# Variational energy: mean local energy and upper bound

For a trial function $\Psi$, the variational energy $E_V$ is the mean of a function of the electron coordinates over the density $|\Psi|^2$. It is also an upper bound to the lowest energy of the symmetry to which $\Psi$ belongs. Both statements are derived here and then evaluated for the 1s2s triplet S state of Li$^+$.

## Premises and conventions

Hartree atomic units are used: lengths are in bohr and energies in hartree ($E_\mathrm h$). The nucleus is a fixed point charge $Z$, and the Hamiltonian is non-relativistic and free of spin terms:

$$H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}} .$$

1. $H$ is self-adjoint on the domain $\mathcal D(H)$ of square-integrable functions whose first and second weak derivatives are square-integrable (Kato's theorem).
2. $\Psi$ is a nonzero function in $\mathcal D(H)$, so that both $\Psi$ and $H\Psi$ are square-integrable.
3. $\Psi$ lies in a symmetry sector $\mathcal K$, a closed subspace whose projector $P$ commutes with $H$.

A triplet has a spin factor symmetric under exchange, so its spatial factor is antisymmetric. For the triplet S state, $\mathcal K$ therefore holds the spatial functions that are antisymmetric under $\mathbf r_1\leftrightarrow\mathbf r_2$ and unchanged by a common rotation of both electrons. $H$ is invariant under both operations, so its projector meets premise 3.

Write $R=(\mathbf r_1,\mathbf r_2)$ and define

$$E_V=\frac{\langle\Psi|H\Psi\rangle}{\langle\Psi|\Psi\rangle},\qquad \rho(R)=\frac{|\Psi(R)|^2}{\langle\Psi|\Psi\rangle},\qquad E_L(R)=\frac{(H\Psi)(R)}{\Psi(R)}\quad(\Psi(R)\neq0).$$

The density $\rho$ is non-negative and integrates to 1, so it is a probability density.

## Step 1: the energy is a mean

By the Cauchy–Schwarz inequality, $\int|\Psi^*H\Psi|\,dR\le\|\Psi\|\,\|H\Psi\|<\infty$. The integral for $\langle\Psi|H\Psi\rangle$ thus converges absolutely and may be split into the regions $\Psi=0$ and $\Psi\ne0$. The first contributes nothing, because the factor $\Psi^*$ vanishes there. In the second, $\Psi^*H\Psi=|\Psi|^2E_L$. Hence

$$\boxed{E_V=\int_{\Psi\neq0}\rho(R)\,E_L(R)\,dR}$$

**Why the domain matters.** Take a free particle on a line, $H=-\tfrac12 d^2/dx^2$, and $\psi=e^{-a|x|}$ with $a>0$. Away from $x=0$ the pointwise ratio is $-a^2/2$, and so is its mean. The energy from the gradient, $\tfrac12\int|\psi'|^2dx/\int|\psi|^2dx$, is $+a^2/2$. The pointwise ratio misses the delta function that the kink puts into $\psi''$. Premise 2 excludes this $\psi$, since its second derivative is not square-integrable.

## Step 2: what a finite sample estimates

Let $\Psi$ be real, so that $E_L$ is real, and draw $M$ independent configurations $R_i$ from $\rho$. The estimator

$$\bar E=\frac1M\sum_{i=1}^{M}E_L(R_i)$$

has expectation $E_V$ by Step 1. Its variance is $\sigma^2/M$, with

$$\sigma^2=\int_{\Psi\ne0}\rho\,E_L^2\,dR-E_V^2\le\frac{\|H\Psi\|^2}{\|\Psi\|^2}-E_V^2<\infty .$$

Premise 2 therefore also secures a finite variance.

## Step 3: the upper bound

Since $P$ commutes with $H$, the restriction $H_{\mathcal K}$ of $H$ to the sector is self-adjoint. The spectral theorem assigns to $\Psi$ a probability measure $\mu$ on the spectrum of $H_{\mathcal K}$ such that

$$E_V=\int E\,d\mu(E),\qquad\int d\mu(E)=1 .$$

Separating the eigenvalues $E_n$ from the continuous part $\mu_c$ gives

$$E_V=\sum_n|c_n|^2E_n+\int E\,d\mu_c(E),\qquad \sum_n|c_n|^2+\int d\mu_c(E)=1,$$

where $c_n=\langle\Phi_n|\Psi\rangle/\|\Psi\|$ and the $\Phi_n$ are orthonormal eigenfunctions in $\mathcal K$. If $\Psi$ has no continuum component, this reduces to $E_V=\sum_n|c_n|^2E_n$ with $\sum_n|c_n|^2=1$.

Let $E_0$ be the lowest point of the spectrum of $H_{\mathcal K}$. Every $E$ in the integral satisfies $E\ge E_0$, so

$$\boxed{E_V-E_0=\int(E-E_0)\,d\mu(E)\ge0}$$

**Equality.** The integrand is non-negative. The integral vanishes exactly when $\mu$ is concentrated at $E_0$, which means $H\Psi=E_0\Psi$. In that case $E_L=E_0$ wherever $\Psi\ne0$, and $\sigma=0$.

**Other sectors.** Let $\Phi$ be an eigenfunction orthogonal to $\mathcal K$, so that $P\Phi=0$. Then $\langle\Phi|\Psi\rangle=\langle\Phi|P\Psi\rangle=\langle P\Phi|\Psi\rangle=0$. States of other symmetry do not enter the average, even if their energies lie below $E_0$.

**When $E_0$ is an eigenvalue.** By the Hunziker–van Winter–Zhislin theorem, the essential spectrum of $H_{\mathcal K}$ for the triplet S sector begins at $-Z^2/2$, the ground-state energy of the one-electron ion. If some trial function in the sector has $E_V<-Z^2/2$, then $E_0$ lies below the essential spectrum and is a discrete eigenvalue.

## Illustration: Li$^+$ 1s2s triplet S

### Trial function and local energy

Set $Z=3$ and use two hydrogen-like orbitals with a common scale $\lambda>0$:

$$\varphi_1(r)=e^{-\lambda r},\qquad \varphi_2(r)=\left(1-\tfrac12\lambda r\right)e^{-\lambda r/2},$$

$$\Psi=\varphi_1(r_1)\varphi_2(r_2)-\varphi_2(r_1)\varphi_1(r_2).$$

This $\Psi$ is antisymmetric and rotation-invariant, so it lies in $\mathcal K$. The orbitals are eigenfunctions of $-\tfrac12\nabla^2-\lambda/r$ with eigenvalues $-\lambda^2/2$ and $-\lambda^2/8$. Since $\varphi_k/r$ is square-integrable in three dimensions, so is $\nabla^2\varphi_k$, and $\Psi$ is in $\mathcal D(H)$.

Both products in $\Psi$ have the same eigenvalue sum, $-5\lambda^2/8$. Writing $-Z/r=-\lambda/r-(Z-\lambda)/r$ for each electron gives

$$E_L=-\frac{5\lambda^2}{8}-(Z-\lambda)\left(\frac1{r_1}+\frac1{r_2}\right)+\frac1{r_{12}} .$$

### The density in scaled radii

Let $x=\lambda r_1$ and $y=\lambda r_2$, and define

$$p_1(x)=4x^2e^{-2x},\quad p_2(x)=\tfrac12x^2\left(1-\tfrac x2\right)^2e^{-x},\quad s(x)=\sqrt2\,x^2\left(1-\tfrac x2\right)e^{-3x/2}.$$

Squaring $\Psi$ and multiplying by $x^2y^2$ gives the radial density

$$w(x,y)=\tfrac12\left[p_1(x)p_2(y)+p_2(x)p_1(y)\right]-s(x)s(y).$$

From $\int_0^\infty x^ke^{-ax}dx=k!/a^{k+1}$, both $p_1$ and $p_2$ integrate to 1. Differentiation confirms that

$$\int_0^x s(y)\,dy=\frac{\sqrt2}{3}\,x^3e^{-3x/2},$$

which tends to 0 as $x\to\infty$. Thus $w$ integrates to 1 and needs no further normalisation.

### The averages

For the nuclear terms, the integral over one radius removes $s(x)s(y)$. Since $\int p_1\,dx/x=1$ and $\int p_2\,dx/x=\tfrac14$,

$$\left\langle\frac1{r_1}+\frac1{r_2}\right\rangle=\lambda\left(1+\tfrac14\right)=\frac{5\lambda}{4}.$$

For the repulsion, $\Psi$ does not depend on the angle between $\mathbf r_1$ and $\mathbf r_2$. With $z$ the cosine of that angle,

$$\frac12\int_{-1}^{1}\frac{dz}{\sqrt{r_1^2+r_2^2-2r_1r_2z}}=\frac{r_1+r_2-|r_1-r_2|}{2r_1r_2}=\frac1{\max(r_1,r_2)} .$$

Hence $\langle1/r_{12}\rangle=\lambda C$ with $C=J-K$, where $J$ comes from the products $p_1p_2$ and $K$ from $s(x)s(y)$.

For $J$, first integrate over the 1s radius:

$$\int_0^\infty\frac{p_1(x)}{\max(x,y)}dx=\frac1y-e^{-2y}\left(1+\frac1y\right).$$

Multiplying by $p_2(y)$ and using $(y^2+y)(1-\tfrac y2)^2=y-\tfrac34y^3+\tfrac14y^4$,

$$J=\frac14-\frac12\left(\frac1{3^2}-\frac34\,\frac{3!}{3^4}+\frac14\,\frac{4!}{3^5}\right).$$

For $K$, the regions $y<x$ and $y>x$ contribute equally, so

$$K=2\int_0^\infty\frac{s(x)}x\,\frac{\sqrt2}{3}x^3e^{-3x/2}dx=\frac43\int_0^\infty x^4\left(1-\frac x2\right)e^{-3x}dx=\frac43\left(\frac{4!}{3^5}-\frac{5!}{2\cdot3^6}\right).$$

The values are $J=$ 0.20988, $K=$ 0.021948 and $C=$ 0.18793.

### Energy and optimum scale

Averaging $E_L$ gives

$$E_V(\lambda)=-\frac{5\lambda^2}8-\frac{5\lambda(Z-\lambda)}4+C\lambda=\frac{5\lambda^2}8-\left(\frac{5Z}4-C\right)\lambda .$$

This parabola opens upwards. Setting its derivative to zero gives the minimum:

$$\lambda_*=Z-\frac{4C}5,\qquad E_V(\lambda_*)=-\frac{5\lambda_*^2}8 .$$

For Li$^+$, $\lambda_*=$ 2.8497 and

$E_V=$ −5.07534 $E_\mathrm h$, or −138.11 eV.

### Reading the bound

The continuum threshold $-Z^2/2$ is −4.50 $E_\mathrm h$. $E_V$ lies below it, so $E_0$ is a discrete eigenvalue by Step 3, and $E_0\le E_V$.

How far can the scale $\lambda$ be from its optimum before the trial function no longer shows that $E_0$ is discrete? The plot compares $E_V(\lambda)$ at fixed $Z=$ 3 with the continuum threshold. The curve lies below the threshold for $\lambda$ between 1.89 and 3.81 bohr$^{-1}$, so even a rough choice of scale is enough, while $\lambda_*$ gives the lowest upper bound of this family.

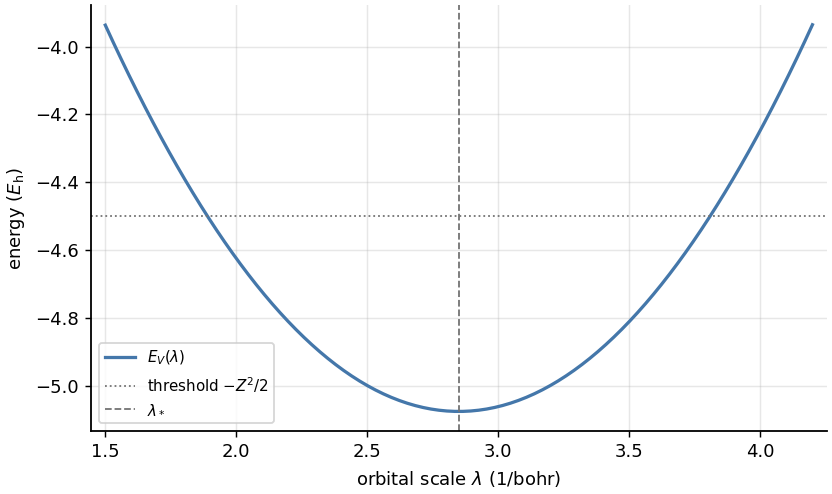

A lower limit follows by dropping the positive term $1/r_{12}$. Let $h=-\tfrac12\nabla^2-Z/r$ and let $\pi$ project onto its nondegenerate 1s state. All other spectral values of $h$ are at least $-Z^2/8$, so $h\ge-\tfrac18Z^2-\tfrac38Z^2\pi$. On antisymmetric functions $\pi_1\pi_2=0$, because both electrons in 1s would give a symmetric function. Then $(\pi_1+\pi_2)^2=\pi_1+\pi_2$, so this sum is a projector and at most 1. Therefore

$$h_1+h_2\ge-\frac{Z^2}4-\frac{3Z^2}8=-\frac{5Z^2}8 .$$

Together, the triplet energy is bracketed:

−5.625 $E_\mathrm h$ $\le E_0\le$ −5.07534 $E_\mathrm h$.

The symmetric function $e^{-Z(r_1+r_2)}$ shows the role of the sector. Its one-electron energy is $-Z^2$, and its repulsion is

$$Z\int_0^\infty p_1(y)\left[\frac1y-e^{-2y}\left(1+\frac1y\right)\right]dy=\frac{5Z}8 .$$

Its variational energy, $-Z^2+5Z/8=$ −7.125 $E_\mathrm h$, lies below the lower limit for the triplet. The singlet S sector thus reaches below $E_0$, while the triplet trial function remains bounded by $E_0$.

### Sampling error

At $\lambda=\lambda_*$ the constant term of $E_L$ equals $E_V$, so

$$E_L-E_V=-(Z-\lambda_*)\left(\frac1{r_1}+\frac1{r_2}\right)+\frac1{r_{12}} .$$

The angular average of $1/r_{12}^2$ is $\ln[(r_1+r_2)/|r_1-r_2|]/(2r_1r_2)$. With $b=(Z-\lambda_*)(1/x+1/y)$, squaring and averaging gives

$$\sigma^2=\lambda_*^2\int_0^\infty\!\!\int_0^\infty w\left[b^2-\frac{2b}{\max(x,y)}+\frac1{2xy}\ln\frac{x+y}{|x-y|}\right]dx\,dy .$$

Numerical integration yields $\sigma=$ 0.486 $E_\mathrm h$. For 1000000 independent configurations, the standard error $\sigma/\sqrt M$ is 0.486 m$E_\mathrm h$.

Because $\lambda_*<Z$, $E_L\to-\infty$ as $r_1\to0$ at fixed $r_2>0$. Configurations with $E_L<E_0$ therefore have positive probability, and so does a finite-sample mean $\bar E<E_0$. The upper bound belongs to the expectation $E_V$.